# Cake-enhanced osmotic pressure: inversion from four pressures

## Statement

Seawater feeds a reverse-osmosis stage of an ultrapure water plant. A clay cake of thickness $d$ and porosity $\varepsilon$ covers the membrane and lies within the salt film of thickness $\delta\ge d$. For fully rejected salt, the osmotic pressures at the membrane, $\pi_m$, and in the bulk, $\pi$, obey

$$\frac{\pi_m}{\pi}=M_c=\exp\left\{J\left[\frac1k+\frac dD\left(\frac{\tau}{\varepsilon}-1\right)\right]\right\}.$$

Without cake the ratio is $M_0=e^{J/k}$. Here $J$ is the volume flux per total membrane area, $D$ the free salt diffusivity and $k=D/\delta$. The tortuosity factor $\tau$ is defined by the diffusivity $D/\tau$ in the pore water. At fixed $J>0$ and $\tau>\varepsilon$, $\pi_m$ grows exponentially with $d$.

Two feeds of osmotic pressures $\pi_1<\pi_2$ are run at the same $J$, first on the clean membrane (applied pressures $p_{01},p_{02}$), then on the fouled one ($p_{c1},p_{c2}$). With $\Delta_0=p_{02}-p_{01}$, $\Delta_c=p_{c2}-p_{c1}$ and $\Delta_\pi=\pi_2-\pi_1$,

$$k=\frac{J}{\ln(\Delta_0/\Delta_\pi)},\qquad \tau=\varepsilon\left[1+\frac{D}{Jd}\ln\frac{\Delta_c}{\Delta_0}\right],$$

$$H_c=p_{c1}-p_{01}-\frac{\pi_1}{\Delta_\pi}(\Delta_c-\Delta_0),$$

where $H_c$ is the hydraulic pressure drop across the cake.

**Premises.** The film is steady and one-dimensional. $D$, $\delta$ and the cake are the same for both feeds, and fouling leaves $\delta$ and the membrane's own hydraulic drop unchanged. Osmotic pressure is proportional to salt concentration. The permeate is salt-free and at zero gauge pressure. The hydraulic drop depends on the state of the membrane, not on the feed.

## Problem

The following data are made for this exercise and rounded as readings are. Find $k$, $\tau$ and $H_c$ with their standard errors.

| Quantity | Feed 1 | Feed 2 | Standard error |
|---|---:|---:|---:|
| Bulk osmotic pressure / MPa | 2.00 | 2.80 | 0.01 |
| Applied pressure, clean / MPa | 3.77 | 4.79 | 0.005 |
| Applied pressure, fouled / MPa | 4.49 | 5.74 | 0.005 |

The flux is 5.00 ± 0.05 µm/s, the cake thickness 30 ± 1 µm and the porosity 0.50 ± 0.02. The diffusivity is an assumed model parameter, $D=$ 1500 µm²/s.

## Answer

- $k=$ 20.6 ± 1.6 µm/s
- $\tau=$ 1.52 ± 0.08
- $H_c=$ 0.145 ± 0.033 MPa

The inferred film thickness $D/k$ is 73 µm, which exceeds $d$ as the law requires. For feed 2 the cake raises the surface osmotic pressure by 0.805 MPa, more than the inferred hydraulic drop $H_c$.

## Proof of the law

Let $x$ run from the outer edge of the film to the membrane, and let $c$ be the salt concentration in the water, continuous at the cake face. Full rejection makes the net salt flux zero:

$$Jc-D_s\frac{dc}{dx}=0.$$

Outside the cake $D_s=D$. Inside it, pores occupy the fraction $\varepsilon$ of the area, so $D_s=\varepsilon D/\tau$, while advection per total area remains $Jc$. Integration across both layers gives

$$\ln\frac{c_m}{c_b}=J\left[\frac{\delta-d}{D}+\frac{\tau d}{\varepsilon D}\right],$$

where $c_m$ and $c_b$ are the membrane and bulk values. Substituting $\delta/D=1/k$ and $\pi\propto c$ yields the law.

## Proof of the inversion

In either state, $p_i=H+M\pi_i$, where $H$ is the total hydraulic drop. Subtracting the two feeds removes $H$:

$$M_0=\Delta_0/\Delta_\pi,\qquad M_c=\Delta_c/\Delta_\pi.$$

The first ratio gives $k$. Their quotient removes both $k$ and $\Delta_\pi$:

$$E=\ln\frac{\Delta_c}{\Delta_0}=\frac{Jd}{D}\left(\frac\tau\varepsilon-1\right),$$

which gives $\tau$. Finally, $H=p_1-M\pi_1$ in each state, and the fouled value minus the clean one is $H_c$.

The fouled membrane needs a higher applied pressure than the clean one, and the gap widens with the bulk osmotic pressure $\pi$. The lines $p=H+M\pi$ are drawn through the readings of the problem, at the fixed flux $J=$ 5.00 µm/s and cake thickness $d=$ 30 µm. Their slopes are $M_0$ and $M_c$; extrapolated to $\pi=0$, they lie $H_c=$ 0.145 MPa apart.

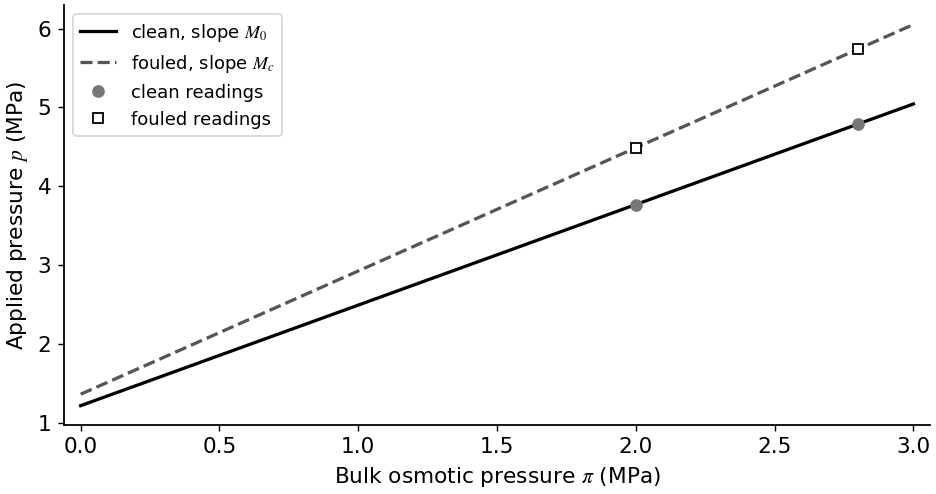

## Proof of the errors

Take the errors as independent and small enough for first-order propagation. The flux error is common to all four runs. Each pressure difference has variance $2\sigma_p^2$, so

$$\sigma_E^2=2\sigma_p^2\left(\frac1{\Delta_0^2}+\frac1{\Delta_c^2}\right).$$

Differentiating $\tau=\varepsilon+\varepsilon DE/(Jd)$ gives

$$\sigma_\tau^2=\left(\frac\tau\varepsilon\sigma_\varepsilon\right)^2+(\tau-\varepsilon)^2\left[\frac{\sigma_E^2}{E^2}+\frac{\sigma_J^2}{J^2}+\frac{\sigma_d^2}{d^2}\right].$$

Here the porosity term is the largest of the four. The assumed $D$ carries no error in this sum; changing it by a given fraction changes $\tau-\varepsilon$ by the same fraction.

For $k$, differentiating $\ln M_0=\ln\Delta_0-\ln\Delta_\pi$ gives

$$\frac{\sigma_k^2}{k^2}=\frac{\sigma_J^2}{J^2}+\frac{2}{(\ln M_0)^2}\left(\frac{\sigma_p^2}{\Delta_0^2}+\frac{\sigma_\pi^2}{\Delta_\pi^2}\right).$$

For $H_c$, put $r=\pi_1/\Delta_\pi$. The derivatives with respect to the four applied pressures are $\pm(1+r)$ and $\pm r$, and $\partial r/\partial\pi_1=\pi_2/\Delta_\pi^2$, $\partial r/\partial\pi_2=-\pi_1/\Delta_\pi^2$. Hence

$$\sigma_{H_c}^2=2\sigma_p^2\left[(1+r)^2+r^2\right]+\sigma_\pi^2(\Delta_c-\Delta_0)^2\,\frac{\pi_1^2+\pi_2^2}{\Delta_\pi^4}.$$